# Bounding a relaxation time with trial shapes

A copper film under tension can relax by letting atoms diffuse from its surface into the grain boundaries, where they build up thin wedges that close at the substrate. In a linear continuum model the last stage of this process has a single shape. The wedge's deviation from its final thickness, $\psi(z)$ at depth $z$, decays everywhere with the same time $\tau$, the longest in the spectrum. The Rayleigh–Ritz method finds $\tau$ without solving for the motion: guess $\psi$, compute a time from it, and improve the guess until the time stops rising. Here the guesses are chains of straight pieces, for a film 1000 nm thick with boundaries 1000 nm apart at 600 K, on a substrate of equal stiffness.

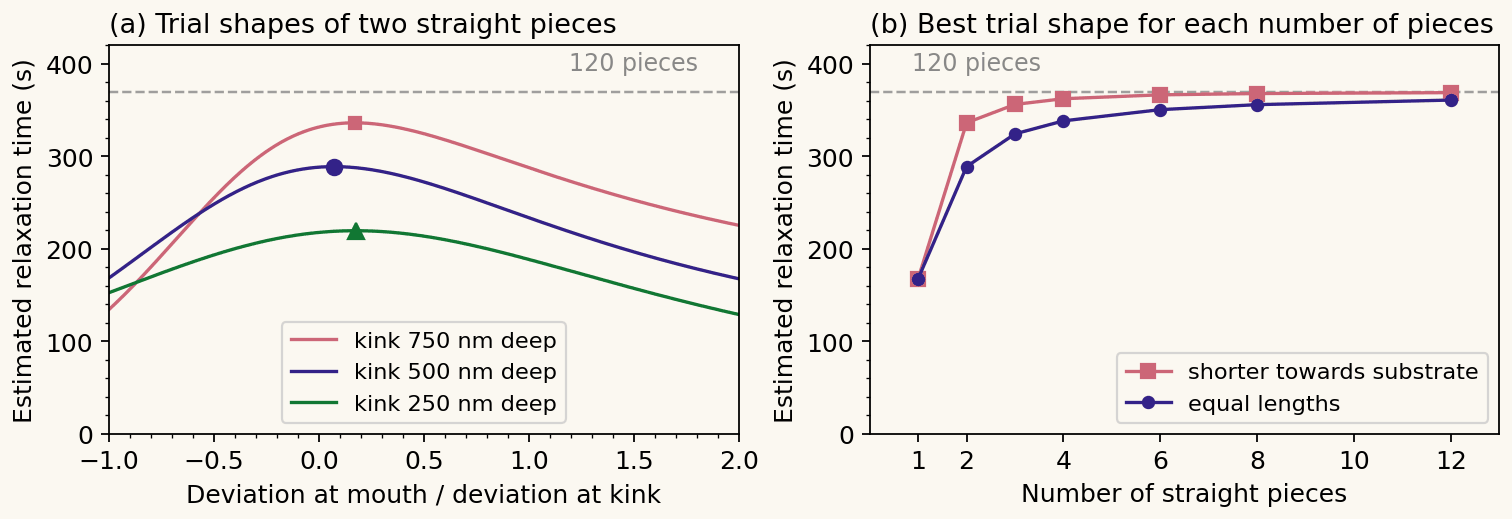

## What the height of a curve measures

Each estimate is a quotient,

$$T[\psi]=\frac{1}{2B\,U[\psi]}\int_0^h\left(\int_y^h\psi\,d\zeta\right)^2dy ,$$

where $h$ is the film thickness, $B$ the transport coefficient of the boundary, and $U$ the elastic energy, per unit length of boundary, that a wedge $\psi$ would store in an otherwise unstressed body. The inner integral is the material that must pass depth $y$, so thickness placed deep in the film counts most.

Expand $\psi$ in the decay modes of the model. The modes share no elastic energy, and the quotient becomes

$$T=\sum_n p_n\tau_n,\qquad \sum_n p_n=1,$$

with $p_n$ the fraction of $U$ held by mode $n$. An average cannot exceed its largest member, so every trial gives a lower bound on $\tau=\tau_1$. The best trial is therefore the highest.

The average also turns seconds into a measure of shape. In this film the second-longest time is only $0.093\,\tau$. Take the single straight piece, the first point in panel (b), at about 168 s, and use the dashed line, about 370 s, for $\tau$. The faster modes contribute something between zero and $0.093\times370\approx34$ s per unit of energy fraction, so

$$\frac{168-34}{370-34}\approx0.40\;<\;p_1\;<\;\frac{168}{370}\approx0.45 .$$

More than half the energy of a straight wedge belongs to modes that die out early. The same sum for the salmon peak in panel (a) gives $p_1\approx0.90$. One well-placed kink has done most of the work.

## What the settings do

**The amplitudes.** With two pieces, the free parameter is the ratio on the horizontal axis of panel (a). All three maxima lie at small positive ratios: the slow deviation bulges at depth and is slight at the mouth. The straight wedge is still among these trials. For a kink at mid-depth it has the ratio 2, which is why the dark blue curve ends, at the right edge, at the height of the first point in panel (b).

Near its top each curve is flat, because an error in the shape enters the time only at second order. On the salmon curve, raising the ratio from its best value to 0.5 roughly triples the mouth deviation, yet lowers the estimate by only about 4 %.

**The nodes.** The kink depth sets which shapes are available, and the amplitudes select one of them. Node positions should therefore be compared at their maxima. At the left edge of panel (a) the order of the three curves is quite different from the order of their peaks, and the kink that can do best there does worst. In practice no curve is scanned: for $n$ pieces, the best amplitudes and their time come from an $n\times n$ matrix eigenproblem.

Why does a deep kink pay? Where the wedge closes, elasticity makes its thickness vary as the square root of the distance from the substrate, as at a crack tip. Straight pieces follow this steep end poorly unless they are short. The salmon series in panel (b) puts its nodes at distances

$$h\left(\frac{k}{n}\right)^2,\qquad k=0,1,\dots,n,$$

from the substrate, so that a square root would rise by the same amount over every piece. For $n=2$ this puts the kink 250 nm above the substrate, and the salmon peak of panel (a) reappears as the second square in panel (b).

**The number of pieces.** Follow a horizontal line from the square at three pieces until it meets the circles. The number of equal pieces found there buys the same accuracy, but its symmetric matrix, with $n(n+1)/2$ distinct elements, has six times as many to compute.

The bound is certain to hold or rise only when the new nodes include the old ones, as from 2 to 4 or from 3 to 6. The rise from 2 to 3 is a result of this calculation, not a guarantee of the method.

For equal pieces, doubling $n$ from 6 to 12 roughly halves the gap to the dashed line. This suggests the extrapolation $2T_{12}-T_6$, where $T_n$ is the estimate with $n$ pieces. Read the two circles and try it: the result falls within a few seconds of the 120-piece value. It is no longer a bound, however, and may land on either side of $\tau$.

All this accuracy is accuracy within the model. The boundary diffusivity enters only through $B$, and published values for copper would shorten every time here by a factor of ten or more. Such a change rescales both vertical axes and leaves the best shapes, the energy fractions and the relative errors as they are.